# Excess entropy between steady states and the extended Clausius relation

**Problem.** A system coupled to several reservoirs is carried slowly from one steady state to another. (a) Define the excess entropy delivered to the reservoirs. (b) Show that it becomes a line integral in the quasistatic limit. (c) Relate the integrand to a Berry connection. (d) Derive the extended Clausius relation and bound its remainder. (e) Show for a single-level dot that the remainder depends on the path. (f) Evaluate one cycle of the two chemical potentials.

## Premises and conventions

Entropies are measured in units of $k_B$. The system has a finite number $N$ of states $x$. Each state has a time reverse $x^*$, with $(x^*)^*=x$. A dot between two vectors denotes a sum over states, and $\mathbf 1$ is the vector whose entries all equal one.

**P1. Dynamics.** Reservoir $\nu$ causes jumps $y\to x$, with $x\ne y$, at the rate $W^\nu_{xy}(\alpha)$, where $\alpha=(\alpha_1,\alpha_2,\dots)$ are dimensionless control parameters. The escape rate from $y$ is $\lambda_y=\sum_{\nu,x}W^\nu_{xy}$. The probabilities obey

$$\dot p=Lp,\qquad L_{xy}=\sum_\nu W^\nu_{xy}\quad(x\ne y),\qquad L_{yy}=-\lambda_y .\tag{1}$$

For any row vector $g$ it follows that

$$(gL)_y=\sum_{\nu,x}W^\nu_{xy}\,(g_x-g_y),\tag{2}$$

and in particular $\mathbf 1L=0$.

**P2. Regularity.** The parameters lie in a compact convex region. Each rate either vanishes throughout this region or is smooth and positive throughout it; sums over jumps run over those of the second kind, the allowed jumps. These lead from every state to every other. By the Perron–Frobenius theorem, zero is then a simple eigenvalue of $L$, and the steady state $\rho(\alpha)$, defined by $L\rho=0$ and $\mathbf 1\cdot\rho=1$, is positive and smooth in $\alpha$.

**P3. Local detailed balance.** If $y\to x$ is allowed, so is the reversed jump $x^*\to y^*$ with the same reservoir. The entropy $\sigma^\nu_{xy}$ gained by the reservoir in the jump $y\to x$ and the escape rates satisfy

$$\frac{W^\nu_{xy}}{W^\nu_{y^*x^*}}=e^{\sigma^\nu_{xy}},\qquad \lambda_{x^*}=\lambda_x .\tag{3}$$

**P4. Driving.** One of the parameters is the driving $\epsilon$. With each of its points the region contains the point that has $\epsilon=0$ and the same remaining parameters. There is a function $\psi_x=\psi_{x^*}$ of those remaining parameters such that

$$\sigma^\nu_{xy}=\psi_y-\psi_x+O(\epsilon)\tag{4}$$

for every reservoir. Order symbols hold uniformly in the region.

**P5. Protocol.** The parameters follow a continuous, piecewise smooth curve $C$ as a fixed function of $t/\tau$, for $0\le t\le\tau$. The system starts in the steady state. The length of $C$ is $\delta$, and the largest $|\epsilon|$ on it is $\epsilon_m$. The quasistatic limit is $\tau\to\infty$ at fixed $C$.

## (a) The excess entropy

When the system is in state $y$, the reservoirs gain entropy at the mean rate

$$j_y=\sum_{\nu,x}W^\nu_{xy}\,\sigma^\nu_{xy}.\tag{5}$$

The mean rate at time $t$ is therefore $j\cdot p$, and in the steady state it is $J(\alpha)=j\cdot\rho$. By P5 the time integral of $J$ is proportional to $\tau$. The excess entropy is what is left after this steady part is subtracted:

$$\Sigma_{\rm ex}=\int_0^\tau\big(j\cdot p-J\big)\,dt .\tag{6}$$

**Lemma.** If $b\cdot\rho=0$, the equations $gL=-b$ and $g\cdot\rho=0$ have a unique solution $g$, whose norm is at most a constant times that of $b$.

*Proof.* Put $M_{xy}=L_{xy}-\rho_x$. If $Mv=0$, multiplication by $\mathbf 1$ gives $\mathbf 1\cdot v=0$, and hence $Lv=0$. Then $v$ is a multiple of $\rho$ with zero sum, so $v=0$ and $M$ is invertible. Set $g=-bM^{-1}$. Since $M\rho=-\rho$, we have $g\cdot\rho=b\cdot\rho=0$, and thus $gL=gM=-b$. Conversely, every solution obeys $gM=-b$, which proves uniqueness. The inverse $M^{-1}$ is smooth on a compact region and therefore bounded. ∎

The vector $b=j-J\mathbf 1$ meets the condition of the lemma. It defines a smooth vector $\phi(\alpha)$ through

$$\phi L=-(j-J\mathbf 1),\qquad \phi\cdot\rho=0 .\tag{7}$$

Multiply (7) by $p$, and use $\mathbf 1\cdot p=1$ and (1). This gives $j\cdot p-J=-\phi\cdot Lp=-\phi\cdot\dot p$, so that for any duration $\tau$

$$\Sigma_{\rm ex}=-\int_0^\tau\phi\cdot\dot p\;dt .\tag{8}$$

## (b) The quasistatic limit

The lag $q=p-\rho$ has zero sum and obeys $\dot q=Lq-\dot\rho$ with $q(0)=0$. In terms of the propagator $U(t,t')$ of (1),

$$q(t)=-\int_0^t U(t,t')\,\dot\rho(t')\,dt' .\tag{9}$$

To bound this integral, fix a time $t_0>0$. By P2 the allowed rates are bounded above and away from zero, and they connect all states. Every entry of $U(t+t_0,t)$ therefore exceeds some $c>0$ that is independent of $t$ and $\tau$. Subtracting $c$ from every entry does not change the action on a vector of zero sum, and it leaves a non-negative matrix with column sums $1-Nc$. In the norm $\|q\|=\sum_x|q_x|$, such a vector thus shrinks at least by the factor $1-Nc$ in each interval $t_0$.

Iteration gives constants $K_0$ and $\kappa>0$ with $\|Uq\|\le K_0e^{-\kappa(t-t')}\|q\|$ for vectors of zero sum. The vector $\dot\rho$ has zero sum and is of order $1/\tau$, so (9) yields

$$\|q(t)\|\le\frac{K_0}{\kappa}\max\|\dot\rho\|=O(1/\tau).\tag{10}$$

Insert $p=\rho+q$ in (8) and integrate the lag term by parts:

$$\Sigma_{\rm ex}=-\int_0^\tau\phi\cdot\dot\rho\;dt-\phi\cdot q\,\Big|_{t=\tau}+\int_0^\tau\dot\phi\cdot q\;dt .$$

The second term is $O(1/\tau)$ by (10). The third has an integrand of order $1/\tau^2$ and a range $\tau$, so it is $O(1/\tau)$ as well. In the first, $\dot\rho=\sum_i\dot\alpha_i\,\partial_i\rho$ with $\partial_i=\partial/\partial\alpha_i$, and the time drops out. Hence, for $\tau\to\infty$,

$$\boxed{\;\Sigma_{\rm ex}=\int_C\sum_iA_i\,d\alpha_i,\qquad A_i=-\phi\cdot\partial_i\rho\;}\tag{11}$$

The quasistatic excess entropy is fixed by the oriented curve, whatever the relative speeds along it, and it changes sign when the curve is reversed. From here on $\Sigma_{\rm ex}$ denotes this limit.

## (c) The vector potential as a Berry connection

Define a matrix $L^\theta$ with the diagonal of $L$ and the off-diagonal entries $\sum_\nu W^\nu_{xy}e^{\theta\sigma^\nu_{xy}}$. A prime in this part denotes $\partial_\theta$ at $\theta=0$. By (5), $\mathbf 1L'=j$.

Because the zero eigenvalue of $L$ is simple, it continues for small $\theta$ into a smooth eigenvalue $\Lambda$ of $L^\theta$, with a left eigenvector $\ell$ and a right eigenvector $v$. Normalise them by $\mathbf 1\cdot v=1$ and $\ell\cdot v=1$. At $\theta=0$ they are $\ell=\mathbf 1$ and $v=\rho$. Their Berry connection is defined as

$$B_i=\ell\cdot\partial_iv .$$

Differentiating $\ell L^\theta=\Lambda\ell$ gives $\ell'L+j=\Lambda'\mathbf 1$, and multiplication by $\rho$ shows that $\Lambda'=J$. The two normalisations give $\mathbf 1\cdot v'=0$ and $\ell'\cdot\rho=0$. Thus $\ell'$ satisfies both equations (7), and $\ell'=\phi$ by the lemma. It follows that

$$B_i'=\phi\cdot\partial_i\rho+\partial_i(\mathbf 1\cdot v')=-A_i .\tag{12}$$

The vector potential is minus the first $\theta$-derivative of the Berry connection.

A change of normalisation $v\to e^{\zeta}v$, $\ell\to e^{-\zeta}\ell$, with a smooth function $\zeta(\alpha,\theta)$, adds the gradient $\partial_i\zeta$ to $B_i$. It leaves unchanged the curvature

$$F_{ij}=\partial_iA_j-\partial_jA_i .\tag{13}$$

By Stokes' theorem, the excess entropy of a closed curve is the flux of $F$ through a surface that the curve bounds. In the convex region of P2, the integral (11) is therefore independent of the path for all end points precisely when $F$ vanishes everywhere.

## (d) The extended Clausius relation

**Step 1. The steady state near equilibrium.** Let $\rho^{\rm eq}_x\propto e^{-\psi_x}$ be normalised. At $\epsilon=0$, equations (3) and (4) give $W^\nu_{xy}\rho^{\rm eq}_y=W^\nu_{y^*x^*}\rho^{\rm eq}_x$. Summing over $y$ and $\nu$,

$$\sum_{\nu,y}W^\nu_{xy}\rho^{\rm eq}_y=\lambda_{x^*}\rho^{\rm eq}_x=\lambda_x\rho^{\rm eq}_x .$$

So $\rho^{\rm eq}$ is the steady state at $\epsilon=0$, and smoothness gives $\ln\rho_x=\ln\rho^{\rm eq}_x+O(\epsilon)$. Define

$$m_x=\ln\rho_{x^*},\qquad u_x=\ln\frac{\rho_x}{\rho_{x^*}},\qquad a^\nu_{xy}=\sigma^\nu_{xy}-m_x+m_y .\tag{14}$$

Since $\psi_x=\psi_{x^*}$, the terms of order zero cancel in $u$ and, by (4), in $a$. Both are $O(\epsilon)$.

**Step 2. An identity from stationarity.** By (3) and (14), $W^\nu_{xy}e^{-a^\nu_{xy}}=W^\nu_{y^*x^*}\,\rho_{x^*}/\rho_{y^*}$. Summed over $x$ and $\nu$, the numerator is the steady probability flow into $y^*$, which equals the outflow $\lambda_{y^*}\rho_{y^*}$. With $\lambda_{y^*}=\lambda_y$ we obtain

$$\sum_{\nu,x}W^\nu_{xy}\big(e^{-a^\nu_{xy}}-1\big)=0 .\tag{15}$$

Introduce the function

$$h(a)=e^{-a}-1+a=\tfrac12a^2+O(a^3),$$

which is non-negative by the convexity of the exponential, and the vector $r=j-mL$. Equations (2), (5) and (14) give $r_y=\sum_{\nu,x}W^\nu_{xy}a^\nu_{xy}$. Adding (15) removes the term linear in $a$:

$$r_y=\sum_{\nu,x}W^\nu_{xy}\,h(a^\nu_{xy})=O(\epsilon^2).\tag{16}$$

Because $L\rho=0$, we have $r\cdot\rho=j\cdot\rho=J$. The steady rate $J$ is thus non-negative and of order $\epsilon^2$.

**Step 3. The vector $\phi$ near equilibrium.** Put $\chi=\phi+m-(m\cdot\rho)\mathbf 1$. From (7) and $mL=j-r$,

$$\chi L=-(r-J\mathbf 1),\qquad\chi\cdot\rho=0 .\tag{17}$$

The source in (17) is $O(\epsilon^2)$, so the lemma gives $\chi=O(\epsilon^2)$. Normalisation implies $\mathbf 1\cdot d\rho=0$, and the integrand of (11) becomes

$$\sum_iA_i\,d\alpha_i=m\cdot d\rho-\chi\cdot d\rho .\tag{18}$$

**Step 4. The symmetrised entropy.** Define the state function

$$S_{\rm sym}=-\sum_x\rho_x\ln\sqrt{\rho_x\,\rho_{x^*}} .\tag{19}$$

Its differential is

$$dS_{\rm sym}=-\frac12\sum_x(\ln\rho_x+m_x)\,d\rho_x-\frac12\sum_xd\rho_x-\frac12\sum_x\frac{\rho_x}{\rho_{x^*}}\,d\rho_{x^*}.$$

In the first sum write $\ln\rho_x=m_x+u_x$. The second sum vanishes. In the third, relabel $x\to x^*$, which turns the summand into $e^{-u_x}d\rho_x$. Finally, $\sum_xd\rho_x=0$ allows $u_x+e^{-u_x}$ to be replaced by $h(u_x)$:

$$dS_{\rm sym}=-m\cdot d\rho-\frac12\sum_xh(u_x)\,d\rho_x .\tag{20}$$

**Step 5. The result.** Add (18) and (20). The terms $m\cdot d\rho$ cancel, and integration along $C$ gives

$$\Sigma_{\rm ex}+\Delta S_{\rm sym}=-\int_C\sum_x\Big[\chi_x+\tfrac12h(u_x)\Big]d\rho_x ,\tag{21}$$

where $\Delta$ denotes the final value minus the initial one. The bracket is $O(\epsilon^2)$ by Steps 1 and 3. The derivatives of $\rho$ are bounded, so $\int_C\|d\rho\|$ is at most a constant times $\delta$. Under P1–P5, in the quasistatic limit,

$$\boxed{\;\Sigma_{\rm ex}=-\Delta S_{\rm sym}+O(\epsilon_m^2\,\delta)\;}\tag{22}$$

This is the extended Clausius relation. Both sides are multiplied by $k_B$ to restore ordinary units.

**Consequences.** On a path with $\epsilon=0$ throughout, $J$ and the remainder vanish, and (22) is the Clausius equality: the reservoirs gain the entropy that the system loses.

If every state is its own time reverse, $S_{\rm sym}$ equals the Shannon entropy $S=-\sum_x\rho_x\ln\rho_x$. In general, since $u_{x^*}=-u_x$,

$$S_{\rm sym}-S=\frac14\sum_x(\rho_x-\rho_{x^*})\,u_x=\frac14\sum_x\rho^{\rm eq}_xu_x^2+O(\epsilon^3).$$

Suppose that $u$ has a non-zero term linear in $\epsilon$, and switch the driving on from zero with the other parameters fixed. Then $\delta=|\epsilon|$, and the remainder in (22) is $O(\epsilon^3)$. Using $S$ in place of $S_{\rm sym}$ would leave an error of order $\epsilon^2$, so the symmetrisation is needed in this case.

## (e) The single-level dot

**Model.** A dot in a semiconductor channel has one spinless level of fixed energy $E$. It is empty ($x=0$) or occupied ($x=1$), and each state is its own time reverse. A source $L$ and a drain $R$ have a common temperature $T$ and chemical potentials $\mu_L$ and $\mu_R$. With constant couplings $\Gamma_\nu$, the rates are taken to be

$$W^\nu_{10}=\Gamma_\nu f(\eta_\nu),\qquad W^\nu_{01}=\Gamma_\nu\big[1-f(\eta_\nu)\big],$$

$$f(\eta)=\frac1{1+e^{-\eta}},\qquad\eta_\nu=\frac{\mu_\nu-E}{k_BT}.$$

Equation (3) gives $\sigma^\nu_{10}=\eta_\nu=-\sigma^\nu_{01}$. This is the entropy change of a reservoir that gives up one electron and the energy $E$.

Put $\Gamma=\Gamma_L+\Gamma_R$ and $\gamma_\nu=\Gamma_\nu/\Gamma$. As control parameters take the weighted mean and the bias,

$$\eta=\gamma_L\eta_L+\gamma_R\eta_R,\qquad\epsilon=\eta_L-\eta_R,$$

so that $\eta_L=\eta+\gamma_R\epsilon$ and $\eta_R=\eta-\gamma_L\epsilon$. Premise P4 holds with $\psi_0=0$ and $\psi_1=-\eta$. The total filling rate is $\Gamma n$ and the total emptying rate is $\Gamma(1-n)$, where

$$n(\eta,\epsilon)=\gamma_Lf(\eta_L)+\gamma_Rf(\eta_R).\tag{23}$$

The steady occupation is therefore $\rho_1=n$, and $S_{\rm sym}=S=-n\ln n-(1-n)\ln(1-n)$.

**Vector potential.** From (5),

$$j_0=\sum_\nu\Gamma_\nu f(\eta_\nu)\,\eta_\nu,\qquad j_1=-\sum_\nu\Gamma_\nu\big[1-f(\eta_\nu)\big]\eta_\nu,$$

so $j_0-j_1=\Gamma\eta$. The two components of (7) read

$$\Gamma n\,(\phi_1-\phi_0)=J-j_0,\qquad-\Gamma(1-n)(\phi_1-\phi_0)=J-j_1 .$$

Their difference gives $\phi_1-\phi_0=-\eta$. With $d\rho_1=-d\rho_0=dn$, equation (11) becomes

$$\Sigma_{\rm ex}=\int_C\eta\,dn,\qquad A_\eta=\eta\,\partial_\eta n,\qquad A_\epsilon=\eta\,\partial_\epsilon n .\tag{24}$$

From here on a prime denotes the derivative of $f$ with respect to its argument, so $f'=f(1-f)$. The mixed second derivatives of $n$ cancel in the curvature (13), which is

$$F_{\eta\epsilon}=\partial_\epsilon n=\gamma_L\gamma_R\big[f'(\eta_L)-f'(\eta_R)\big].\tag{25}$$

**Remainder.** Expand (23) in $\epsilon$. The linear terms cancel, and $\gamma_L\gamma_R^2+\gamma_R\gamma_L^2=\gamma_L\gamma_R$, so

$$n=f(\eta)+\tfrac12\gamma_L\gamma_R\,\epsilon^2f''(\eta)+O(\epsilon^3).\tag{26}$$

The function $\ln[n/(1-n)]$ is the inverse of $f$, and hence equals $\eta+\tfrac12\gamma_L\gamma_R\epsilon^2f''/f'+O(\epsilon^3)$. Also $dS=-\ln[n/(1-n)]\,dn$, and $dn=f'\,d\eta$ up to terms of order $\epsilon$. Therefore

$$\Sigma_{\rm ex}+\Delta S=-\frac{\gamma_L\gamma_R}{2}\int_C\epsilon^2f''(\eta)\,d\eta+O(\epsilon_m^3\,\delta),\tag{27}$$

which has the order stated in (22).

**A cycle.** Take $\eta_a<\eta_b$ and $\epsilon_0>0$, and traverse in order the corners

$$\mathrm{I}=(\eta_a,0),\quad\mathrm{II}=(\eta_b,0),\quad\mathrm{III}=(\eta_b,\epsilon_0),\quad\mathrm{IV}=(\eta_a,\epsilon_0),$$

returning to I. Both chemical potentials change on every leg. Define

$$H(\eta,\epsilon)=\gamma_L\ln(1+e^{\eta_L})+\gamma_R\ln(1+e^{\eta_R}),$$

for which $\partial_\eta H=n$. Equation (24), integrated by parts when $\eta$ varies, gives for a single leg

$$\Sigma_{\rm ex}=\Delta(\eta n-H)\quad(\epsilon\text{ fixed}),\qquad\Sigma_{\rm ex}=\eta\,\Delta n\quad(\eta\text{ fixed}).\tag{28}$$

The terms $\eta n$ cancel in the sum over the four legs, leaving

$$\Sigma_{\rm cyc}=H_{\rm III}-H_{\rm IV}-H_{\rm II}+H_{\rm I}=\int_{\eta_a}^{\eta_b}\big[n(\eta,\epsilon_0)-n(\eta,0)\big]d\eta .\tag{29}$$

The last form is the flux of (25) through the rectangle, as Stokes' theorem requires. Inserting (26),

$$\Sigma_{\rm cyc}=\tfrac12\gamma_L\gamma_R\,\epsilon_0^2\big[f'(\eta_b)-f'(\eta_a)\big]+O(\epsilon_0^3).\tag{30}$$

The length of the cycle is $\delta=2(\eta_b-\eta_a)+2\epsilon_0$. If $f'(\eta_a)\ne f'(\eta_b)$, the ratio $\Sigma_{\rm cyc}/(\epsilon_0^2\delta)$ tends to a non-zero limit as $\epsilon_0\to0$. Every state function returns to its initial value around a cycle, so no replacement for $S_{\rm sym}$ can remove the remainder of (22). Path dependence enters at the order $\epsilon_m^2\delta$ itself.

## (f) Numerical illustration

Take $T$ = 4 K and an assumed coupling ratio $\Gamma_L/\Gamma_R$ = 3 for the model dot, so that $\gamma_L$ = 0.75 and $\gamma_R$ = 0.25. The mean potential $\gamma_L\mu_L+\gamma_R\mu_R$, measured from $E$, moves between −1 meV and −0.2 meV. The bias $\mu_L-\mu_R$ moves between zero and 0.2 meV.

With $k_BT$ = 0.345 meV, the corners have $\eta_a$ = −2.90, $\eta_b$ = −0.580 and $\epsilon_0$ = 0.580. By (23), the occupations at I, II, III and IV are 0.05210, 0.3589, 0.3612 and 0.05340. Equation (28) gives the following values, in units of $k_B$.

| Leg | $\Sigma_{\rm ex}$ | $-\Delta S$ | $\Sigma_{\rm ex}+\Delta S$ |
|---|---|---|---|
| I → II, zero bias | -0.44813 | -0.44813 | 0 |
| II → III, bias raised | -0.00132 | -0.00131 | −1.12 × 10⁻⁵ |
| III → IV, full bias | 0.45128 | 0.44568 | 0.00559 |
| IV → I, bias lowered | 0.00376 | 0.00375 | 1.69 × 10⁻⁵ |
| Cycle | 0.00560 | 0 | 0.00560 |

The equilibrium leg obeys the Clausius equality. On the two legs at fixed $\eta$ the leading term of (27) vanishes, and the leg at full bias supplies the cycle value to within one percent. On that leg the remainder is 1.3 % of $-\Delta S$.

The leading term of (30) is 0.00570, against 0.00560 from (29). Halving the bias divides the value of (29) by 3.96, close to the factor 4 of the quadratic law.

The expansion that leads from (29) to (30) is tested in the figure, which shows both results against the largest bias of the cycle on logarithmic axes, at $T$ = 4 K and $\Gamma_L/\Gamma_R$ = 3, with the mean potential moving between −1 meV and −0.2 meV. At small bias the curves merge into a line of slope 2, so the remainder of (22) around this cycle is indeed of second order in the driving. Once the bias is several times $k_BT$ = 0.345 meV, the full result falls clearly below the quadratic law.

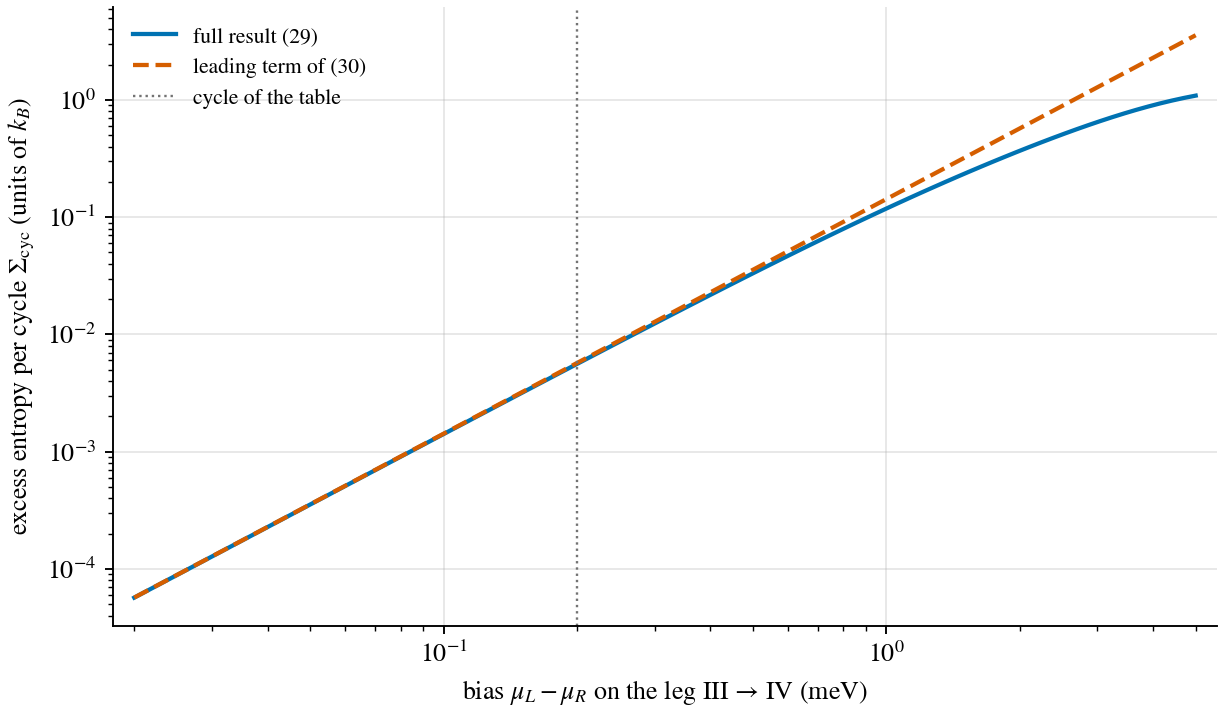

Finally, compare the two routes from I to III, which share the value $-\Delta S$ = -0.44943. The route through II gives $\Sigma_{\rm ex}$ = -0.44944, and the route through IV gives -0.45504. Their difference is the flux of the curvature through the rectangle: in each quasistatic cycle the model dot delivers to its reservoirs an excess entropy of 0.00560 $k_B$, that is, an excess heat $k_BT\,\Sigma_{\rm cyc}$ of 0.00193 meV.